# Sodium and chlorine far apart: what matters at which distance?

A charge $q$ passes from Na to Cl, and at each separation $R$ it takes the value of lowest energy. The atomic energies come from the local density approximation (LDA). Between whole electron numbers they are joined either by parabolas, close to what LDA itself gives, or by straight lines, the form exact theory requires. Both share the same LDA endpoints. The atoms interact only through $-q^2/R$; overlap and orbital mixing are left out.

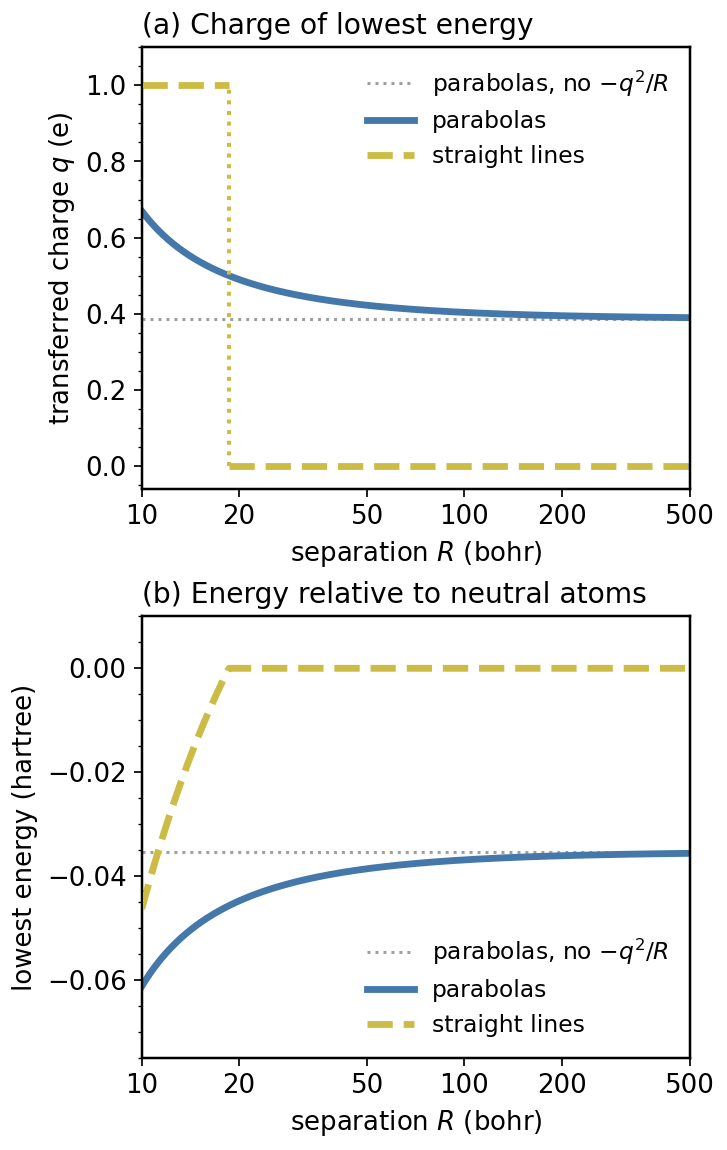

**1. For the parabolas, where does the attraction between the atoms stop mattering?**

Compare the blue curves with the grey dotted lines. At 10 bohr, $q\approx0.67$, so the attraction is $0.67^2/10\approx0.045$ hartree, comparable with the whole depth in panel (b). At 100 bohr, $q\approx0.40$ gives only 0.0016 hartree, about 4% of the depth. Beyond that, the attraction is a small correction. The charge that remains is due to the curvature of the atomic energies.

**2. What energy can be read from the yellow jump?**

The cost of making two separated ions, $\Delta$. With straight lines, a full transfer pays as soon as $1/R$ exceeds $\Delta$. Take the reciprocal of the separation at the vertical dotted line: it is a little over 0.05 hartree. The summed curvature of the two parabolas, $C=0.473$ hartree, is almost nine times larger. That is why curvature can hold a fractional charge even though moving a whole electron costs energy.

**3. Follow that vertical line to the blue curve. Is the charge there a coincidence?**

No. Relative to neutral atoms, the parabolic energy is

$$E(q)=\Delta q-\tfrac12 Cq(1-q)-\frac{q^2}{R}.$$

At the jump $1/R=\Delta$, so

$$E(q)=-\left(\tfrac12C-\Delta\right)q(1-q).$$

Exchanging $q$ and $1-q$ changes nothing, so the single minimum must lie midway between the two yellow levels. Changing $C$ would leave this crossing in place, as long as $C>2\Delta$.

**4. At which separation does curvature lower the energy most?**

Look for the widest vertical gap between blue and yellow in panel (b). Its position follows from panel (a). Because $q$ already minimizes the energy, a small change in $R$ acts only through the attraction:

$$\frac{dE}{dR}=\frac{q^2}{R^2}.$$

Left of the jump, yellow has the larger charge and rises faster, so the gap widens with $R$. Right of it, yellow is flat while blue still rises, so the gap narrows. The maximum therefore sits exactly at the kink, where the formula from question 3 gives

$$\tfrac14\left(\tfrac12C-\Delta\right)\approx0.046\ \text{hartree}.$$

The gap is about 0.015 hartree at 10 bohr and still about 0.036 at 500 bohr. Distance makes the attraction negligible, but not the effect of curvature.